# Solution key: magnon-drag thermopower of a cobalt line

**Question.** A cobalt line at 200 K is represented by a model ferromagnet. Find its magnon-drag thermopower $S_m$.

**Data, all assumed for the model.**

- magnon stiffness $D$ = 500 meV Å$^2$
- atomic density 9 × 10²⁸ m$^{-3}$
- 9 valence electrons per atom, of which 1 is mobile and the rest are bound to the lattice
- magnon momentum lifetime against mobile electrons $\tau_{me}$ = 1 ps, and against all else $\tau_o$ = 3 ps

**Premises and conventions.** One isotropic, gapless magnon branch $\hbar\omega=Dq^2$, with $q$ unbounded, is in local equilibrium at zero chemical potential. Electrons carry charge $-e$, and $E=S_m\,dT/dx$ at zero current. Electron diffusion and phonon drag are left out. The total magnon momentum lifetime obeys $1/\tau_m=1/\tau_{me}+1/\tau_o$.

## Attempt (wrong)

1. The magnon pressure is $P=2U/3$, so the drag force per volume on the electrons is $f=-\frac23 C_m\frac{\tau_m}{\tau_{me}}\frac{dT}{dx}$, where $C_m=dU/dT$.
2. The heat capacity is $C_m$ = 9980 J m$^{-3}$ K$^{-1}$.
3. At open circuit the field balances the drag on all valence electrons, of density $n_v$ = 8.10 × 10²⁹ m$^{-3}$: $f-n_veE=0$.
4. Hence $S_m=-\frac{2C_m}{3n_ve}\frac{\tau_m}{\tau_{me}}$ = −3.84 × 10⁻⁸ V/K. **Wrong.**

## Symptom

Put this field back into the force balance of the mobile electrons, of density $n$. The net force is $f-neE=f(1-n/n_v)$, which is 0.889 of the drag force. The mobile electrons would therefore drift and carry a current, contrary to the open-circuit condition.

## Faulty line

Line 3 is at fault. The field force on bound electrons is taken up by the lattice and cannot balance the drag on mobile ones. The density must be $n$ = 9.00 × 10²⁸ m$^{-3}$.

## Mended derivation

**Pressure.** For $\omega\propto q^p$ in $d$ dimensions, $\mathbf q\cdot\mathbf v=p\,\omega$. With occupation $N$, the isotropic momentum flux is

$$P=\frac1d\int\!\frac{d^dq}{(2\pi)^d}\,\hbar\,\mathbf q\cdot\mathbf v\,N=\frac pd\,U .$$

Here $p=2$ and $d=3$, so $dP/dT=\frac23C_m$.

**Heat capacity.** With $x=Dq^2/k_BT$,

$$U=\frac{(k_BT)^{5/2}}{4\pi^2D^{3/2}}\int_0^\infty\!\frac{x^{3/2}\,dx}{e^x-1},\qquad C_m=\frac{15\,\zeta(5/2)}{32\,\pi^{3/2}}\,k_B\left(\frac{k_BT}{D}\right)^{3/2}.$$

The numerical prefactor is 0.113.

**Momentum balance.** Let $\Pi$ be the magnon momentum density. In the steady state, with mobile electrons at rest on average,

$$\frac{\Pi}{\tau_m}=-\frac{dP}{dx},\qquad \frac{\Pi}{\tau_{me}}-neE=0 .$$

Eliminating $\Pi$ gives

$$\boxed{S_m=-\frac{2}{3}\,\frac{C_m}{ne}\,\frac{\tau_m}{\tau_{me}}}$$

For the model, $S_m$ = −3.46 × 10⁻⁷ V/K. At fixed $n$ and $\tau_m/\tau_{me}$, $|S_m|\propto T^{3/2}$.

**Antiferromagnetic counterpart.** Gapless magnons with $p=1$ in three dimensions have $P=U/3$ and $C_m\propto T^3$. The same balance gives $|S_m|=\frac{C_m}{3ne}\frac{\tau_m}{\tau_{me}}$, a $T^3$ law at fixed $n$ and lifetime ratio.

## Size of the error

The wrong magnitude is too small by the factor $n_v/n$ = 9.00. At 200 K the attempt misses 3.08 × 10⁻⁷ V/K of the model's thermopower magnitude.

The mended $|S_m|$ is compared with that of the wrong attempt as the temperature varies, with $D$ = 500 meV Å$^2$, $\tau_{me}$ = 1 ps, $\tau_o$ = 3 ps and both electron densities held fixed. Both curves rise as $T^{3/2}$, so the gap between them widens on heating while their ratio stays at $n_v/n$.

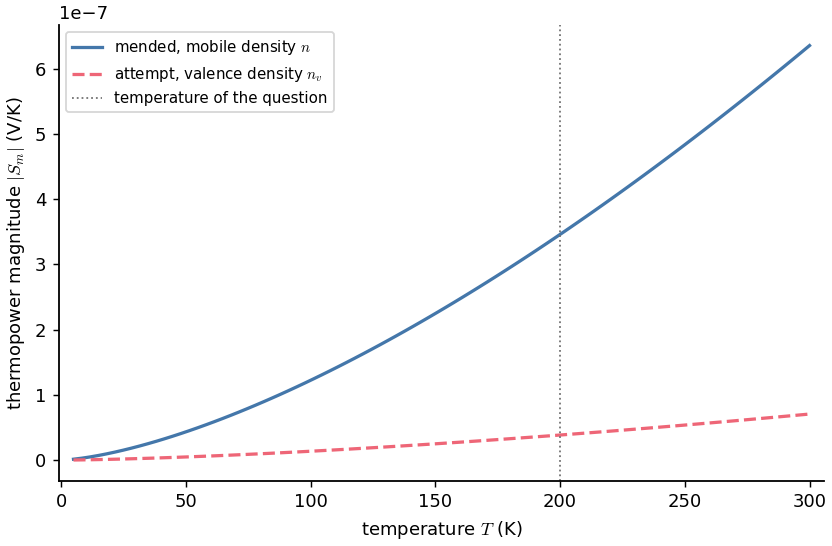

